# When can one precession be ignored?

An electron crosses a magnetic domain wall in which the exchange direction turns at a constant rate through 180°. Seen in a frame that turns with the exchange direction, its spin precesses about a fixed axis. Exchange and the turning of the wall both contribute to this precession. The figure shows the angle accumulated during one crossing, from a model with constant electron speed, a kinetic energy of 5 eV and an assumed exchange splitting of 0.50 eV.

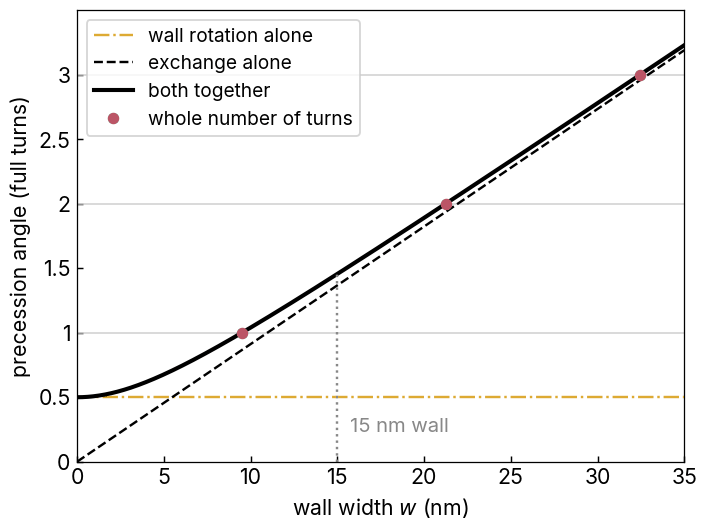

## Question

Suppose you replace the full angle (solid line) by the larger of the two separate contributions: yellow where yellow is higher, dashed where dashed is higher. Over what range of wall widths does this fall short of the full angle by more than 10%?

**A.** Below about 5.5 nm

**B.** Everywhere below about 11 nm

**C.** From about 2.7 to 11 nm

**D.** From about 0.6 nm to the right edge of the plot

## Answer: C

In the turning frame, the wall's rotation acts as a field perpendicular to the exchange field. The two contributions therefore combine like the sides of a right triangle:

$$N=\sqrt{N_\text{ex}^2+N_\text{rot}^2},$$

where $N$ is the full angle in turns, and $N_\text{ex}$ and $N_\text{rot}$ are the separate contributions. If $r$ is the smaller contribution divided by the larger, the larger one alone gives a fraction $1/\sqrt{1+r^2}$ of the full angle. This drops below 0.9 when $r$ exceeds 0.48.

The yellow and dashed lines cross near 5.5 nm, where $r=1$ and the shortfall is greatest, at 29%. Since the dashed line is proportional to width, the limits lie at $5.5\times0.48\approx2.7$ nm and $5.5/0.48\approx11$ nm. Between them, both effects are needed. Below this range rotation sets the angle; above it exchange does.

**Why A fails.** The crossing marks where the larger contribution changes identity, not where the approximation becomes good. Just to the right of it, the solid line is still well above both others. Far to the left, the solid line settles onto the yellow one, so the approximation works there.

**Why B fails.** This is the range in which *exchange alone* misses more than 10%. The rule in the question switches to rotation on the left of the crossing, and this rescues the narrowest walls.

**Why D fails.** These limits follow from adding the two angles directly. The solid line would then run half a turn above the dashed one at every width. Instead, the gap between them closes as the wall widens.

## A small angle correction can still matter

At the dotted marker, the wall lies outside range C, and rotation adds less than a tenth of a turn to the exchange angle. Its effect on the exit spin is nevertheless substantial, because rotation also tilts the precession axis away from the exchange direction. Without that tilt, a spin that enters along the exchange direction would never leave it in this frame.

The probability $P$ of leaving in the minority state, with spin against the local exchange direction, is

$$P=\left(\frac{0.5}{N}\right)^2\sin^2(\pi N).$$

Follow the marker up to the solid line. The angle there is close to a half-integer number of turns, so the squared sine is close to 1, and $P$ comes out at about 0.12. At the red dots the same formula gives zero: the spin has completed its turns and is back on the exchange direction.

The 12% belongs to a collision-free wall whose rotation starts and stops abruptly. A smooth wall with the same central turning rate gives only about 0.07%. For the uniform wall, then, dropping rotation from the *angle* at 15 nm costs about 6%, while dropping it from the *spin dynamics* removes the entire failure probability.